Dear colleague,

For your n-type 4H-SiC capacitor in accumulation, a uniform density of border traps gives a capacitance that falls linearly in $\ln\omega$ and a loss $G/\omega$ that does not depend on frequency:

$$\frac{dC_{bt}}{d\ln\omega}=-q^2N_{bt}\lambda,\qquad \frac{G_{bt}}{\omega}=\frac{\pi}{2}\,q^2N_{bt}\lambda .$$

Here is the full derivation, from the rate equation of one trap to numbers for a model capacitor.

## Premises and conventions

The oxide begins at $x=0$, the SiC interface, and $x$ grows towards the gate. All admittances and capacitances are per area, signals vary as $e^{j\omega t}$, and $Y=G+j\omega C$. The elementary charge is $q>0$.

1. The trap density $N_{bt}$, per volume and energy, is constant for $0<x<d$ and over the whole energy range that responds. Energy integrals therefore run from $-\infty$ to $\infty$.
2. Traps exchange electrons by tunnelling with the SiC conduction band, whose electrons stay in equilibrium at the Fermi level $E_F$. An empty trap captures at the rate $1/\tau$, with $\tau(x)=\tau_0e^{x/\lambda}$ independent of the trap's energy.
3. The signal is small. The semiconductor capacitance $C_s$ does not depend on frequency, and there is no series resistance, gate leakage or other trap response.
4. The frequency satisfies $\omega\tau_0\ll1\ll\omega\tau(d)$.
5. The probing depth is shallow: the ac potential at the responding traps equals the ac surface potential $\delta\psi$. Step 5 below turns this into an inequality.

## Step 1: one trap level

Let $f$ be the occupancy of a level at energy $E$, let $r_c=1/\tau$ be its capture rate when empty and $r_e$ its emission rate when filled:

$$\frac{df}{dt}=r_c(1-f)-r_ef .$$

Detailed balance requires $r_e/r_c=e^{(E-E_F)/k_BT}$, with any degeneracy factor absorbed in $E$. In equilibrium the occupancy is

$$f_0=\frac{r_c}{r_c+r_e}=\frac{1}{1+e^{(E-E_F)/k_BT}},\qquad r_c+r_e=\frac{r_c}{f_0}.$$

A rise $\delta\psi$ of the potential lowers the level by $q\,\delta\psi$. With $v=q\,\delta\psi/k_BT$, the ratio $r_e/r_c$ changes by the relative amount $-v$. The capture rate may change too, because the surface electron density changes; call its relative change $av$. The emission rate then changes by the relative amount $(a-1)v$. To first order,

$$j\omega\,\delta f=-\frac{r_c}{f_0}\,\delta f+a v\,r_c(1-f_0)-(a-1)v\,r_ef_0 .$$

Since $r_ef_0=r_c(1-f_0)$ in equilibrium, the terms in $a$ cancel. The result therefore needs no Boltzmann approximation for the accumulated electrons:

$$\delta f=\frac{f_0(1-f_0)}{1+j\omega\tau f_0}\,\frac{q\,\delta\psi}{k_BT}.$$

## Step 2: all energies at one depth

Each added electron brings charge $-q$ to the traps and requires $+q$ on the gate side. The trap branch thus carries the current $j\omega q\,\delta f$ per trap. Dividing by $\delta\psi$ and integrating over energy gives the admittance per area and per depth:

$$y(x)=j\omega q^2N_{bt}\int_{-\infty}^{\infty}\frac{f_0(1-f_0)}{1+j\omega\tau f_0}\,\frac{dE}{k_BT}.$$

Because $df_0=-f_0(1-f_0)\,dE/k_BT$, the occupancy itself can serve as the variable. It runs from 1 to 0 as $E$ rises, and the minus sign reverses the limits:

$$y(x)=j\omega q^2N_{bt}\int_0^1\frac{df_0}{1+j\omega\tau f_0}=\frac{q^2N_{bt}}{\tau}\ln(1+j\omega\tau).$$

The temperature has dropped out, apart from any temperature dependence of $\tau_0$. With $u=\omega\tau$ and $\ln(1+ju)=\tfrac12\ln(1+u^2)+j\arctan u$,

$$\frac{\mathrm{Re}\,y}{\omega}=q^2N_{bt}\frac{\ln(1+u^2)}{2u},\qquad \frac{\mathrm{Im}\,y}{\omega}=q^2N_{bt}\frac{\arctan u}{u}.$$

## Step 3: all depths

By premise 5 every layer sees the same $\delta\psi$, so the layers add in parallel. From $u=\omega\tau_0e^{x/\lambda}$ follows $dx=\lambda\,du/u$. Define $u_0=\omega\tau_0$, $u_d=\omega\tau(d)$ and

$$K=q^2N_{bt}\lambda .$$

Then

$$C_{bt}=K\int_{u_0}^{u_d}\frac{\arctan u}{u^2}\,du,\qquad \frac{G_{bt}}{\omega}=K\int_{u_0}^{u_d}\frac{\ln(1+u^2)}{2u^2}\,du .$$

Integrate both by parts, taking $-1/u$ as the antiderivative of $1/u^2$. The remaining integrands are $1/[u(1+u^2)]$ and $1/(1+u^2)$, so

$$C_{bt}=K\,[A(u_0)-A(u_d)],\qquad A(u)=\frac{\arctan u}{u}+\frac12\ln\!\left(1+\frac1{u^2}\right),$$

$$\frac{G_{bt}}{\omega}=K\,[B(u_d)-B(u_0)],\qquad B(u)=\arctan u-\frac{\ln(1+u^2)}{2u}.$$

## Step 4: the frequency window

A change of $\ln\omega$ shifts $\ln u_0$ and $\ln u_d$ equally. Differentiation gives $dA/d\ln u=-\arctan u/u$, hence

$$\frac{dC_{bt}}{d\ln\omega}=-K\left[\frac{\arctan u_0}{u_0}-\frac{\arctan u_d}{u_d}\right].$$

For $u_0\to0$ the first term in the bracket tends to 1. For $u_d\to\infty$ the second tends to 0. In the same limits $B(u_0)\to0$ and $B(u_d)\to\pi/2$. This proves

$$\boxed{\frac{dC_{bt}}{d\ln\omega}=-q^2N_{bt}\lambda,\qquad \frac{G_{bt}}{\omega}=\frac{\pi}{2}q^2N_{bt}\lambda}$$

The capacitance itself follows from $A(u_0)\to1+\ln(1/u_0)$ and $A(u_d)\to0$:

$$C_{bt}=q^2N_{bt}\,(x_\omega+\lambda),\qquad x_\omega=\lambda\ln\frac{1}{\omega\tau_0}.$$

At $x_\omega$ the capture time equals $1/\omega$. Each factor $e$ in frequency moves this depth towards the interface by $\lambda$ and removes the capacitance $q^2N_{bt}\lambda$. The loss profile moves with it and keeps its shape, which is why $G_{bt}/\omega$ stays flat.

## Step 5: what "shallow" requires

The depth that matters for the loss is its mean depth. With $x=x_\omega+\lambda\ln u$, it requires the mean of $\ln u$ with weight $\ln(1+u^2)/(2u^2)$. An antiderivative of $\ln u/u^2$ is $-(1+\ln u)/u$, so in the limits of premise 4

$$\int_0^\infty\ln u\,\frac{\ln(1+u^2)}{2u^2}\,du=\int_0^\infty\frac{1+\ln u}{1+u^2}\,du=\frac{\pi}{2}.$$

The part with $\ln u$ vanishes, since $u\to1/u$ reverses its sign. Dividing by the total weight $\pi/2$ gives a mean of 1, and the mean loss depth is $\bar x=x_\omega+\lambda$.

By Gauss's law, the ac field in the oxide at depth $x$ is set by the ac charge in the SiC and in the traps between the interface and $x$. Evaluated with the uniform potential of premise 5, that charge has a magnitude of at most $(C_s+|Y_{bt}|/\omega)|\delta\psi|$, because the real and imaginary parts of $y$ are both positive. The potential drop between the interface and $\bar x$, relative to $\delta\psi$, is therefore at most

$$\eta=\frac{\bar x}{\varepsilon_{ox}}\left(C_s+\frac{|Y_{bt}|}{\omega}\right),$$

where $\varepsilon_{ox}$ is the oxide permittivity. Premise 5 means $\eta\ll1$, and the boxed result is the leading order in $\eta$. Since $C_s$ enters $\eta$, a bias deeper in accumulation, with a larger $C_s$, tightens the condition.

## From your meter to the trap branch

At this order the oxide capacitance $C_{ox}$ is in series with $C_s$ and the trap branch, which are in parallel. From the measured admittance $Y_m$ you therefore obtain

$$\left(\frac1{Y_m}-\frac1{j\omega C_{ox}}\right)^{-1}=j\omega(C_s+C_{bt})+G_{bt}.$$

As $C_s$ is constant, the slope of the extracted capacitance is that of $C_{bt}$. The two signatures must also agree with each other. The ratio of $G_{bt}/\omega$ to the capacitance drop per decade of frequency is

$$\frac{\pi}{2\ln10},$$

or 0.682, whatever the values of $N_{bt}$ and $\lambda$. Either signature yields the product $N_{bt}\lambda$; a separate value of $\lambda$ is needed to obtain $N_{bt}$.

## Numerical illustration

Take a model n-type 4H-SiC capacitor with a dry oxide, biased in weak accumulation and measured at 100 kHz. Its parameters are assumed, so the results belong to the model:

| Assumed parameter | Value |
|---|---|
| trap density $N_{bt}$ | 10¹⁹ cm⁻³ eV⁻¹ |
| decay length $\lambda$ | 0.1 nm |
| capture time at the interface $\tau_0$ | 10⁻⁸ s |
| thickness of the trap layer $d$ | 3 nm |
| semiconductor capacitance $C_s$ | 300 nF/cm² |
| relative permittivity of the oxide | 3.9 |

First the premises. The lower end of the window is $\omega\tau_0=$ 0.00628, and the upper end is $\omega\tau(d)=$ 6.71 × 10¹⁰. The capture time matches $1/\omega$ at $x_\omega=$ 0.507 nm, and the mean loss depth is $\bar x=$ 0.607 nm. The bound on the relative potential drop is $\eta=$ 0.0704, which the leading-order result sets to zero.

Compared with the full expressions of Step 3, the window formulas of Step 4 hold well at low frequency and fail as $\omega\tau_0$ approaches 1: the full loss drops below its plateau first, and the full capacitance then bends above the straight line. Both pairs are plotted against frequency under premise 5, with $N_{bt}=$ 10¹⁹ cm⁻³ eV⁻¹, $\lambda=$ 0.1 nm, $\tau_0=$ 10⁻⁸ s and $d=$ 3 nm held fixed.

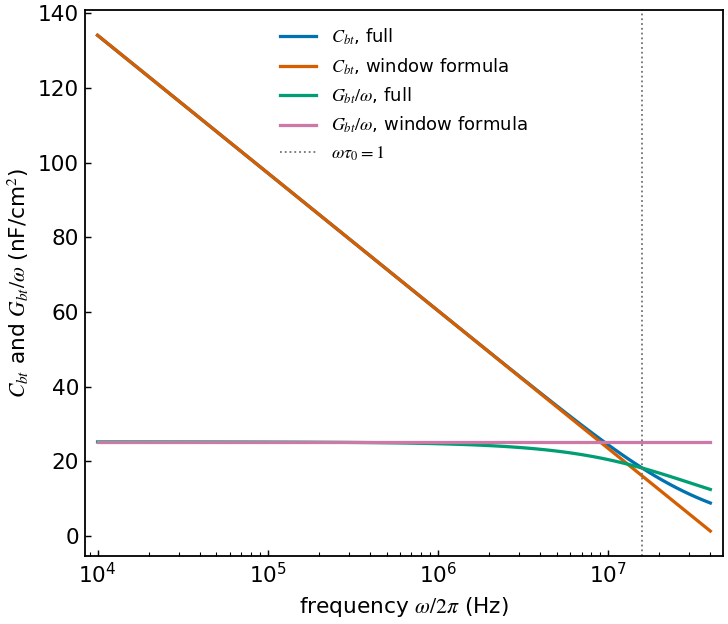

The common scale of both signatures is

$$K=q^2N_{bt}\lambda,$$

which equals 16.0 nF/cm². The results are:

- **Dispersion:** $dC_{bt}/d\ln\omega=$ −16.0 nF/cm², a drop of 36.9 nF/cm² per decade of frequency.
- **Loss:** $G_{bt}/\omega=$ 25.2 nF/cm², which at this frequency is a conductance $G_{bt}=$ 15.8 mS/cm².
- **Trap capacitance:** $C_{bt}=$ 97.3 nF/cm².

At ten times this model's trap density, with the other parameters unchanged, the slope and the loss formulas would both give ten times these values, but $\eta$ would rise to 0.229. The shallow-depth premise has to be checked again before a larger measured slope is converted into a trap density.